# Closed forms of the α constant for model local pseudopotentials

## Premises and conventions

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are then in bohr ($a_0$) and energies in hartree ($E_h$). The Fourier transform of a function on all space is $\tilde f(\mathbf q)=\int f(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r$. For a spherically symmetric function the angular integration gives

$$\tilde f(q)=4\pi\int_0^\infty r^2 f(r)\,\frac{\sin qr}{qr}\,dr. \tag{1}$$

**Premise 1 (the ion).** The local pseudopotential $v_{\rm loc}(r)$ is the potential energy of an electron at distance $r$ from an ion of valence charge $Z>0$. Its non-Coulomb part

$$w(r)=v_{\rm loc}(r)+\frac{Z}{r} \tag{2}$$

is short-ranged, in the sense that $|w(r)|\le A\,e^{-\kappa r}/r$ for some positive constants $A$ and $\kappa$.

**Premise 2 (the crystal).** The crystal is periodic in three dimensions, with lattice vectors $\mathbf R$, reciprocal lattice vectors $\mathbf G$ and cell volume $\Omega$. The ions of one cell, labelled $s$, lie at distinct positions $\boldsymbol\tau_s$ and repel each other as point charges $Z_s$. The valence density $n(\mathbf r)$ is periodic and square-integrable over the cell, with coefficients $n_{\mathbf G}=\Omega^{-1}\int_\Omega n\,e^{-i\mathbf G\cdot\mathbf r}d^3r$. The cell holds $N=\Omega n_{\mathbf 0}$ electrons and is neutral: $N=Z_c$, where $Z_c=\sum_s Z_s$.

**Premise 3 (the Coulomb sums).** Every Coulomb interaction $1/r$ is replaced by $e^{-\mu r}/r$, with the same $\mu>0$ for electrons and ions and with $w$ unchanged. Transforms and energies per cell are defined by the limit $\mu\to0$.

**Premise 4 (fixed parameters).** The function $w_s(r)$ of each ion stays the same when the ions move or the cell is strained.

## Statement

The α constant of an ion is the volume integral of the non-Coulomb part of its local pseudopotential:

$$\alpha=\int\left(v_{\rm loc}(r)+\frac Zr\right)d^3r=4\pi\int_0^\infty r^2\,w(r)\,dr. \tag{3}$$

It is an energy times a volume, with unit $E_h a_0^3$. Under Premises 1 to 4 the following four results hold.

**Result A (long-wavelength limit).** The constant α is what remains of the transform at $q\to0$ after the Coulomb pole is removed:

$$\tilde v_{\rm loc}(q)=-\frac{4\pi Z}{q^2}+\alpha+O(q^2). \tag{4}$$

**Result B (empty core).** The Ashcroft empty-core potential is $v_{\rm loc}=0$ for $r<r_c$ and $v_{\rm loc}=-Z/r$ for $r\ge r_c$, with core radius $r_c>0$. Its constant is

$$\boxed{\alpha_{\rm EC}=2\pi Z r_c^2.} \tag{5}$$

**Result C (Goedecker–Teter–Hutter form).** The local Goedecker–Teter–Hutter (GTH) potential has a radius $r_{\rm loc}>0$ and four real coefficients $C_1,\dots,C_4$, which are energies. With $x=r/r_{\rm loc}$ it reads

$$v_{\rm loc}(r)=-\frac Zr\,\operatorname{erf}\!\left(\frac{x}{\sqrt2}\right)+e^{-x^2/2}\left(C_1+C_2x^2+C_3x^4+C_4x^6\right), \tag{6}$$

where $\operatorname{erf}u=(2/\sqrt\pi)\int_0^u e^{-t^2}dt$. Its constant is

$$\boxed{\alpha_{\rm GTH}=2\pi Z r_{\rm loc}^2+(2\pi)^{3/2}r_{\rm loc}^3\left(C_1+3C_2+15C_3+105C_4\right).} \tag{7}$$

**Result D (energy, force and stress).** Let $E$ be the sum, per cell, of the Hartree energy, the energy of the electrons in the local pseudopotentials and the ion–ion energy. Then

$$E=2\pi\Omega\sum_{\mathbf G\ne0}\frac{|n_{\mathbf G}|^2}{G^2}+\sum_{\mathbf G\ne0}n_{\mathbf G}^*\sum_s e^{-i\mathbf G\cdot\boldsymbol\tau_s}\,\tilde v_{{\rm loc},s}(G)+E_{\rm Ew}+E_\alpha. \tag{8}$$

Here $E_{\rm Ew}$ is the Ewald energy of the point ions, written out in Eq. (21), and

$$E_\alpha=\frac N\Omega\sum_s\alpha_s. \tag{9}$$

The term $E_\alpha$ exerts no force on any ion. Its contributions to the stress (tension positive), the pressure and the bulk modulus are

$$\sigma^{\alpha}_{ij}=-\frac{E_\alpha}{\Omega}\,\delta_{ij},\qquad p_\alpha=\frac{E_\alpha}{\Omega},\qquad B_\alpha=\frac{2E_\alpha}{\Omega}. \tag{10}$$

## Proof

### Step 1. The finite part of the transform

Equation (1) applied to the screened Coulomb interaction gives

$$\int\frac{e^{-\mu r}}{r}\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r=\frac{4\pi}{q}\int_0^\infty e^{-\mu r}\sin qr\,dr=\frac{4\pi}{q}\,\operatorname{Im}\frac1{\mu-iq}=\frac{4\pi}{q^2+\mu^2}. \tag{11}$$

By Premise 3 the screened pseudopotential is $w(r)-Ze^{-\mu r}/r$. For $q\ne0$ the limit $\mu\to0$ of its transform is

$$\tilde v_{\rm loc}(q)=\tilde w(q)-\frac{4\pi Z}{q^2}. \tag{12}$$

The definition (3) says that $\alpha=\tilde w(0)$. To bound the difference between $\tilde w(q)$ and this value, insert the inequality $|\sin u/u-1|\le u^2/6$ into Eq. (1):

$$|\tilde w(q)-\alpha|\le\frac{2\pi q^2}{3}\int_0^\infty r^4\,|w(r)|\,dr.$$

Premise 1 makes both this integral and the integral in Eq. (3) finite. Hence $\tilde w(q)=\alpha+O(q^2)$, and Eq. (12) becomes Eq. (4). This proves Result A.

### Step 2. The empty core

Inside the core $v_{\rm loc}$ vanishes, so $w=Z/r$. Outside it the two terms of Eq. (2) cancel, so $w=0$. The product $rw$ is bounded and vanishes beyond $r_c$, which satisfies Premise 1. Equation (3) gives

$$\alpha_{\rm EC}=4\pi\int_0^{r_c}r^2\,\frac Zr\,dr=4\pi Z\,\frac{r_c^2}{2}=2\pi Zr_c^2,$$

which proves Result B.

The transform at finite $q$ follows from Eqs. (1) and (12):

$$\tilde w(q)=\frac{4\pi Z}{q}\int_0^{r_c}\sin qr\,dr=\frac{4\pi Z}{q^2}\,(1-\cos qr_c),\qquad \tilde v_{\rm loc}(q)=-\frac{4\pi Z}{q^2}\cos qr_c. \tag{13}$$

Since $\cos qr_c=1-q^2r_c^2/2+O(q^4)$, the constant term of $\tilde v_{\rm loc}$ is $2\pi Zr_c^2$, as Result A requires.

### Step 3. Gaussian moments

Both parts of the GTH potential lead to the integrals

$$I_k=\int_0^\infty x^{2k}e^{-x^2/2}\,dx,\qquad k=0,1,2,\dots$$

The first is the Gaussian integral $I_0=\sqrt{\pi/2}$. For the others, write $x\,e^{-x^2/2}=-\,d(e^{-x^2/2})/dx$ and integrate by parts:

$$I_{k+1}=\left[-x^{2k+1}e^{-x^2/2}\right]_0^\infty+(2k+1)\int_0^\infty x^{2k}e^{-x^2/2}\,dx=(2k+1)\,I_k.$$

The boundary term vanishes at both ends. Induction gives, for $k\ge1$,

$$I_k=(2k-1)!!\,\sqrt{\frac\pi2},\qquad (2k-1)!!=1\cdot3\cdots(2k-1). \tag{14}$$

For $k=1,2,3,4$ the double factorial takes the values $1,3,15,105$.

### Step 4. The GTH constant

Insert Eq. (6) into Eq. (2) and use $\operatorname{erfc}u=1-\operatorname{erf}u$. The non-Coulomb part splits into an error-function term and a Gaussian term, $w=w_{\rm e}+w_{\rm g}$, with

$$w_{\rm e}=\frac Zr\,\operatorname{erfc}\!\left(\frac x{\sqrt2}\right),\qquad w_{\rm g}=e^{-x^2/2}\sum_{k=1}^4C_k\,x^{2k-2}.$$

Because $0<\operatorname{erfc}u\le e^{-u^2}$ for $u\ge0$, the product $r|w|$ is bounded by a polynomial times a Gaussian, and Premise 1 is satisfied. The integral (3) is linear in $w$, so the two terms can be treated separately.

**Error-function term.** The substitution $r=r_{\rm loc}x$ gives

$$\alpha_{\rm e}=4\pi Zr_{\rm loc}^2\int_0^\infty x\,\operatorname{erfc}\!\left(\frac x{\sqrt2}\right)dx.$$

From the definition of the error function,

$$\frac{d}{dx}\operatorname{erfc}\!\left(\frac x{\sqrt2}\right)=-\sqrt{\frac2\pi}\;e^{-x^2/2}. \tag{15}$$

Integrate by parts with $x^2/2$ as the antiderivative of $x$. The boundary term vanishes at zero through the factor $x^2$ and at infinity through the Gaussian bound. What remains is

$$\int_0^\infty x\,\operatorname{erfc}\!\left(\frac x{\sqrt2}\right)dx=\frac12\sqrt{\frac2\pi}\;I_1=\frac12,$$

so that $\alpha_{\rm e}=2\pi Zr_{\rm loc}^2$.

**Gaussian term.** The volume element supplies a factor $x^2$, which raises the power $x^{2k-2}$ to $x^{2k}$. With Eq. (14) and $4\pi\sqrt{\pi/2}=(2\pi)^{3/2}$,

$$\alpha_{\rm g}=4\pi r_{\rm loc}^3\sum_{k=1}^4C_kI_k=(2\pi)^{3/2}r_{\rm loc}^3\,K,\qquad K=C_1+3C_2+15C_3+105C_4. \tag{16}$$

The sum $\alpha_{\rm e}+\alpha_{\rm g}$ is Eq. (7), which proves Result C.

### Step 5. The GTH transform

The terms with $\mathbf G\ne0$ in Eq. (8) need the transform at finite $q$, and its limit gives a second route to Eq. (7). Put $y=qr_{\rm loc}$.

For the error-function term, Eq. (1) is integrated by parts with $(1-\cos xy)/y$ as the antiderivative of $\sin xy$. The boundary term again vanishes at both ends. Equation (15) and the Gaussian cosine integral $\int_0^\infty e^{-x^2/2}\cos xy\,dx=\sqrt{\pi/2}\;e^{-y^2/2}$ then give

$$\begin{aligned}\tilde w_{\rm e}(q)&=\frac{4\pi Zr_{\rm loc}}{q}\int_0^\infty\operatorname{erfc}\!\left(\frac x{\sqrt2}\right)\sin xy\,dx\\&=\frac{4\pi Z}{q^2}\sqrt{\frac2\pi}\int_0^\infty e^{-x^2/2}\,(1-\cos xy)\,dx=\frac{4\pi Z}{q^2}\left(1-e^{-y^2/2}\right).\end{aligned}$$

For the Gaussian term, the transform of $e^{-x^2/2}$ is a product of three one-dimensional Gaussian integrals and equals $(2\pi)^{3/2}r_{\rm loc}^3e^{-y^2/2}$. Differentiation under the integral sign shows that multiplying a function by $x^2$ applies $-\nabla_y^2$ to its transform. On radial functions $\nabla_y^2=d^2/dy^2+(2/y)\,d/dy$. The transform of $x^{2k-2}e^{-x^2/2}$ is therefore $(2\pi)^{3/2}r_{\rm loc}^3e^{-y^2/2}Q_k(y)$, where $Q_1=1$ and

$$Q_{k+1}=(3-y^2)\,Q_k+2\left(y-\frac1y\right)Q_k'-Q_k''.$$

Three applications of this recurrence yield

$$Q_2=3-y^2,\qquad Q_3=15-10y^2+y^4,\qquad Q_4=105-105y^2+21y^4-y^6.$$

Adding the two terms and using Eq. (12),

$$\tilde v_{\rm loc}(q)=e^{-y^2/2}\left[-\frac{4\pi Z}{q^2}+(2\pi)^{3/2}r_{\rm loc}^3\sum_{k=1}^4C_k\,Q_k(y)\right]. \tag{17}$$

As $q\to0$, the expansion $e^{-y^2/2}=1-q^2r_{\rm loc}^2/2+O(q^4)$ turns the first term into $-4\pi Z/q^2+2\pi Zr_{\rm loc}^2+O(q^2)$. The values $Q_k(0)=1,3,15,105$ turn the second into $\alpha_{\rm g}+O(q^2)$. The constant term agrees with Eq. (7).

### Step 6. The electronic energies at finite screening

At $\mu>0$ the local potential of the crystal, $V(\mathbf r)$, is the sum of the screened pseudopotentials centred at all points $\mathbf R+\boldsymbol\tau_s$. In its Fourier coefficient, the sum over $\mathbf R$ and the integral over one cell combine into an integral over all space. With Eq. (11),

$$V_{\mathbf G}=\frac1\Omega\sum_s e^{-i\mathbf G\cdot\boldsymbol\tau_s}\left[\tilde w_s(G)-\frac{4\pi Z_s}{G^2+\mu^2}\right].$$

By Premise 1 the singularities of $V$ are no stronger than $1/r$, so $V$ is square-integrable over the cell. Parseval's theorem then gives the electron–ion energy as $E_{\rm ei}=\int_\Omega nV\,d^3r=\Omega\sum_{\mathbf G}n_{\mathbf G}^*V_{\mathbf G}$. Separate the term $\mathbf G=0$, using $n_{\mathbf 0}=N/\Omega$ and $\tilde w_s(0)=\alpha_s$:

$$E_{\rm ei}=\frac N\Omega\sum_s\alpha_s-\frac{4\pi NZ_c}{\Omega\mu^2}+\Omega\sum_{\mathbf G\ne0}n_{\mathbf G}^*V_{\mathbf G}. \tag{18}$$

The Hartree potential is the convolution of $n$ with $e^{-\mu r}/r$, so its coefficients are $4\pi n_{\mathbf G}/(G^2+\mu^2)$. The Hartree energy is half the integral of $n$ times this potential:

$$E_{\rm H}=\frac{2\pi N^2}{\Omega\mu^2}+2\pi\Omega\sum_{\mathbf G\ne0}\frac{|n_{\mathbf G}|^2}{G^2+\mu^2}. \tag{19}$$

The series $\sum|n_{\mathbf G}|^2$ converges by Premise 2, and $\sum_{\mathbf G\ne0}G^{-4}$ converges in three dimensions. By the Cauchy–Schwarz inequality $\sum_{\mathbf G\ne0}|n_{\mathbf G}|/G^2$ converges too. The parts of Eqs. (18) and (19) with $\mathbf G\ne0$ that depend on $\mu$ are thus dominated by convergent series, and the limit $\mu\to0$ can be taken term by term. It produces the two sums in Eq. (8).

### Step 7. The ion–ion energy and the cancellation of the poles

With $\ell=|\boldsymbol\tau_s-\boldsymbol\tau_{s'}+\mathbf R|$, the ion–ion energy per cell is

$$E_{\rm ii}=\frac12\sum_{s,s',\mathbf R}{}'\,Z_sZ_{s'}\,\frac{e^{-\mu\ell}}{\ell},$$

where the prime omits the terms with $\ell=0$. Use the integral representation

$$\frac{e^{-\mu\ell}}{\ell}=\frac2{\sqrt\pi}\int_0^\infty\exp\!\left(-\ell^2t^2-\frac{\mu^2}{4t^2}\right)dt$$

and split the range at an arbitrary $t=\eta>0$. The part $t>\eta$ is bounded by $\operatorname{erfc}(\eta\ell)/\ell$ and tends to it as $\mu\to0$. The lattice sum of this bound converges, so the limit can again be taken term by term.

Call the part $t<\eta$ the function $f(\ell)$. It is finite at the origin, and $f(0)\to2\eta/\sqrt\pi$ as $\mu\to0$. The transform of $e^{-\ell^2t^2}$ is $\pi^{3/2}t^{-3}e^{-q^2/4t^2}$, and therefore

$$\tilde f(q)=2\pi\int_0^\eta t^{-3}\,e^{-(q^2+\mu^2)/4t^2}\,dt=\frac{4\pi}{q^2+\mu^2}\,e^{-(q^2+\mu^2)/4\eta^2}.$$

Add and subtract the omitted terms with $\ell=0$, and apply the Poisson summation formula $\sum_{\mathbf R}f(|\boldsymbol\tau+\mathbf R|)=\Omega^{-1}\sum_{\mathbf G}\tilde f(G)\,e^{i\mathbf G\cdot\boldsymbol\tau}$, which holds because $f$ is smooth and decays exponentially. With the structure factor $S_{\mathbf G}=\sum_sZ_s\,e^{-i\mathbf G\cdot\boldsymbol\tau_s}$, the contribution of $f$ to $E_{\rm ii}$ is

$$\frac1{2\Omega}\sum_{\mathbf G}|S_{\mathbf G}|^2\,\tilde f(G)-\frac12f(0)\sum_sZ_s^2.$$

Since $S_{\mathbf 0}=Z_c$, the term $\mathbf G=0$ equals

$$\frac{2\pi Z_c^2}{\Omega\mu^2}\,e^{-\mu^2/4\eta^2}=\frac{2\pi Z_c^2}{\Omega\mu^2}-\frac{\pi Z_c^2}{2\Omega\eta^2}+O(\mu^2). \tag{20}$$

The difference $E_{\rm ii}-2\pi Z_c^2/(\Omega\mu^2)$ thus has a finite limit, which defines the Ewald energy:

$$E_{\rm Ew}=\frac12\sum_{s,s',\mathbf R}{}'\,Z_sZ_{s'}\frac{\operatorname{erfc}(\eta\ell)}{\ell}+\frac{2\pi}\Omega\sum_{\mathbf G\ne0}|S_{\mathbf G}|^2\,\frac{e^{-G^2/4\eta^2}}{G^2}-\frac\eta{\sqrt\pi}\sum_sZ_s^2-\frac{\pi Z_c^2}{2\Omega\eta^2}. \tag{21}$$

It is independent of $\eta$, because the difference that defines it contains no $\eta$.

The terms in $1/\mu^2$ from Eqs. (18), (19) and (20) add up to

$$\frac{2\pi}{\Omega\mu^2}\left(N^2-2NZ_c+Z_c^2\right)=\frac{2\pi\,(N-Z_c)^2}{\Omega\mu^2},$$

which vanishes for the neutral cell of Premise 2. The remaining terms are the two sums over $\mathbf G\ne0$, the Ewald energy and the first term of Eq. (18). This proves Eqs. (8) and (9).

### Step 8. Force and stress

By Premise 4 each $\alpha_s$ is a constant. Equation (9) contains no ionic position, so $-\partial E_\alpha/\partial\boldsymbol\tau_s=0$ at fixed cell.

A homogeneous symmetric strain $\varepsilon$ maps $\mathbf r$ to $(1+\varepsilon)\mathbf r$ and keeps $N$ fixed. It changes the volume to $\Omega\det(1+\varepsilon)=\Omega\,[1+\operatorname{tr}\varepsilon+O(\varepsilon^2)]$, so $\partial\Omega/\partial\varepsilon_{ij}=\Omega\,\delta_{ij}$ at $\varepsilon=0$. The stress is defined by $\sigma_{ij}=\Omega^{-1}\partial E/\partial\varepsilon_{ij}$, the pressure by $p=-dE/d\Omega$ and the bulk modulus by $B=\Omega\,d^2E/d\Omega^2$. Since $E_\alpha$ is proportional to $1/\Omega$,

$$\frac{dE_\alpha}{d\Omega}=-\frac{E_\alpha}{\Omega},\qquad\frac{d^2E_\alpha}{d\Omega^2}=\frac{2E_\alpha}{\Omega^2}.$$

Inserting these derivatives into the three definitions gives Eq. (10) and completes the proof of Result D.

## Consequences

**Sign of α.** The empty-core constant is positive for every core radius. The GTH constant can have either sign, as Eq. (7) shows when written with the combination $K$ of Eq. (16):

$$\alpha_{\rm GTH}=2\pi Zr_{\rm loc}^2\left(1-\frac K{K_0}\right),\qquad K_0=-\frac{Z}{\sqrt{2\pi}\;r_{\rm loc}}. \tag{22}$$

It is positive for $K>K_0$, zero for $K=K_0$ and negative for $K<K_0$. In the first case, equating Eqs. (5) and (22) gives the radius of the empty core with the same $Z$ and the same α:

$$r_c=r_{\rm loc}\sqrt{1-K/K_0}. \tag{23}$$

For $K<K_0$ no empty core of that charge has the same α.

**Zero of the one-electron energies.** The cell average of the lattice sum of the functions $w_s$ is $\bar V=\Omega^{-1}\sum_s\alpha_s$, and Eq. (9) reads $E_\alpha=N\bar V$. Adding a constant to a one-electron Hamiltonian leaves its eigenfunctions unchanged and shifts each eigenvalue by that constant. If the $\mathbf G=0$ coefficient of the local potential is set to $\bar V$ instead of zero, the sum of the occupied eigenvalues therefore changes by $N\bar V=E_\alpha$. A total energy built from that sum contains $E_\alpha$ already with the first choice and needs it as a separate term with the second.

## Numerical illustration: oxygen and magnesium in MgO

Take a model of rock-salt MgO with an assumed cubic lattice parameter $a$ = 4.2 Å. The primitive cell contains one ion of each kind and has the volume $\Omega=a^3/4$ = 125.0 $a_0^3$. Both ions carry a local potential of the GTH form (6), with $C_3=C_4=0$. These zeros and the parameters in the first four rows of the table are assumed round values, so the results belong to this model. The other rows follow from Eqs. (7), (16) and (22), except the last, which is a numerical quadrature of Eq. (3) with the potential (6).

| Quantity | O | Mg |
|---|---|---|
| $Z$ (assumed) | 6 | 2 |
| $r_{\rm loc}$ in $a_0$ (assumed) | 0.25 | 0.65 |
| $C_1$ in $E_h$ (assumed) | −16.5 | −2.9 |
| $C_2$ in $E_h$ (assumed) | 2.4 | 0 |
| $K$ in $E_h$ | -9.30 | -2.90 |
| $K_0$ in $E_h$ | -9.57 | -1.23 |
| $\alpha_{\rm e}$ in $E_ha_0^3$ | 2.3562 | 5.3093 |
| $\alpha_{\rm g}$ in $E_ha_0^3$ | -2.2886 | -12.5432 |
| $\alpha=\alpha_{\rm e}+\alpha_{\rm g}$ in $E_ha_0^3$ | 0.0676 | -7.2339 |
| α by quadrature in $E_ha_0^3$ | 0.0676 | -7.2339 |

For the model oxygen, $K$ lies just above $K_0$. The two terms nearly cancel and leave a positive α equal to 2.9 % of $\alpha_{\rm e}$. By Eq. (23), the empty core with the same constant has $r_c$ = 0.0423 $a_0$. For the model magnesium, $K<K_0$, so α is negative and no empty core reproduces it.

The transform of the non-Coulomb part, $\tilde w(q)=\tilde v_{\rm loc}(q)+4\pi Z/q^2$, is plotted from Eq. (17) for both ions with the parameters of the table, and for oxygen its two terms are also shown separately. As $q\to0$ each total levels off at its constant α, which is 0.0676 $E_ha_0^3$ for oxygen and -7.2339 $E_ha_0^3$ for magnesium. The two oxygen terms nearly cancel over the whole range $q\lesssim1/r_{\rm loc}$, whereas the magnesium curve rises steeply from its negative limit and changes sign.

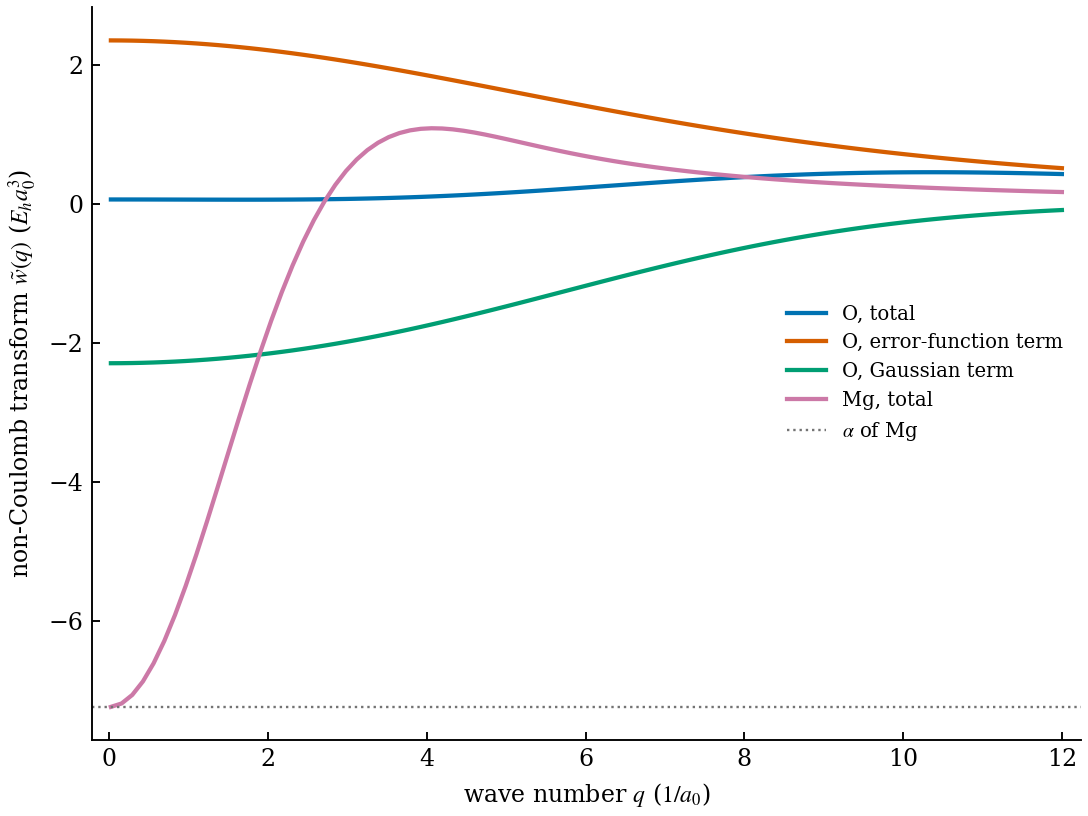

The cell holds $N$ = 8 valence electrons, and $\sum_s\alpha_s$ = -7.1663 $E_ha_0^3$, a sum dominated by magnesium. The average potential is $\bar V$ = −1.56 eV. Equation (9) gives $E_\alpha$ = −0.4587 $E_h$, or -12.48 eV per formula unit. Of this, the error-function terms supply 13.35 eV and the Gaussian terms -25.83 eV. From Eq. (10), $p_\alpha$ = −108 GPa and $B_\alpha$ = −216 GPa. The negative pressure means that this term lowers the energy when the cell contracts.

In a cubic crystal with elastic constants $c_{11}$ and $c_{12}$, a uniform strain $\varepsilon_{ij}=\epsilon\,\delta_{ij}$ produces the normal stress $(c_{11}+2c_{12})\,\epsilon$ and the relative volume change $3\epsilon$, so $B=(c_{11}+2c_{12})/3$. The compiled values for MgO, $c_{11}$ = 306 GPa and $c_{12}$ = 95 GPa (Råsander 2015), give $B$ = 165 GPa. The model's $B_\alpha$ is larger than this in magnitude and opposite in sign. For the model to reproduce the compiled modulus at the assumed volume, the other terms of its total energy must together contribute $B-B_\alpha$ = 381 GPa.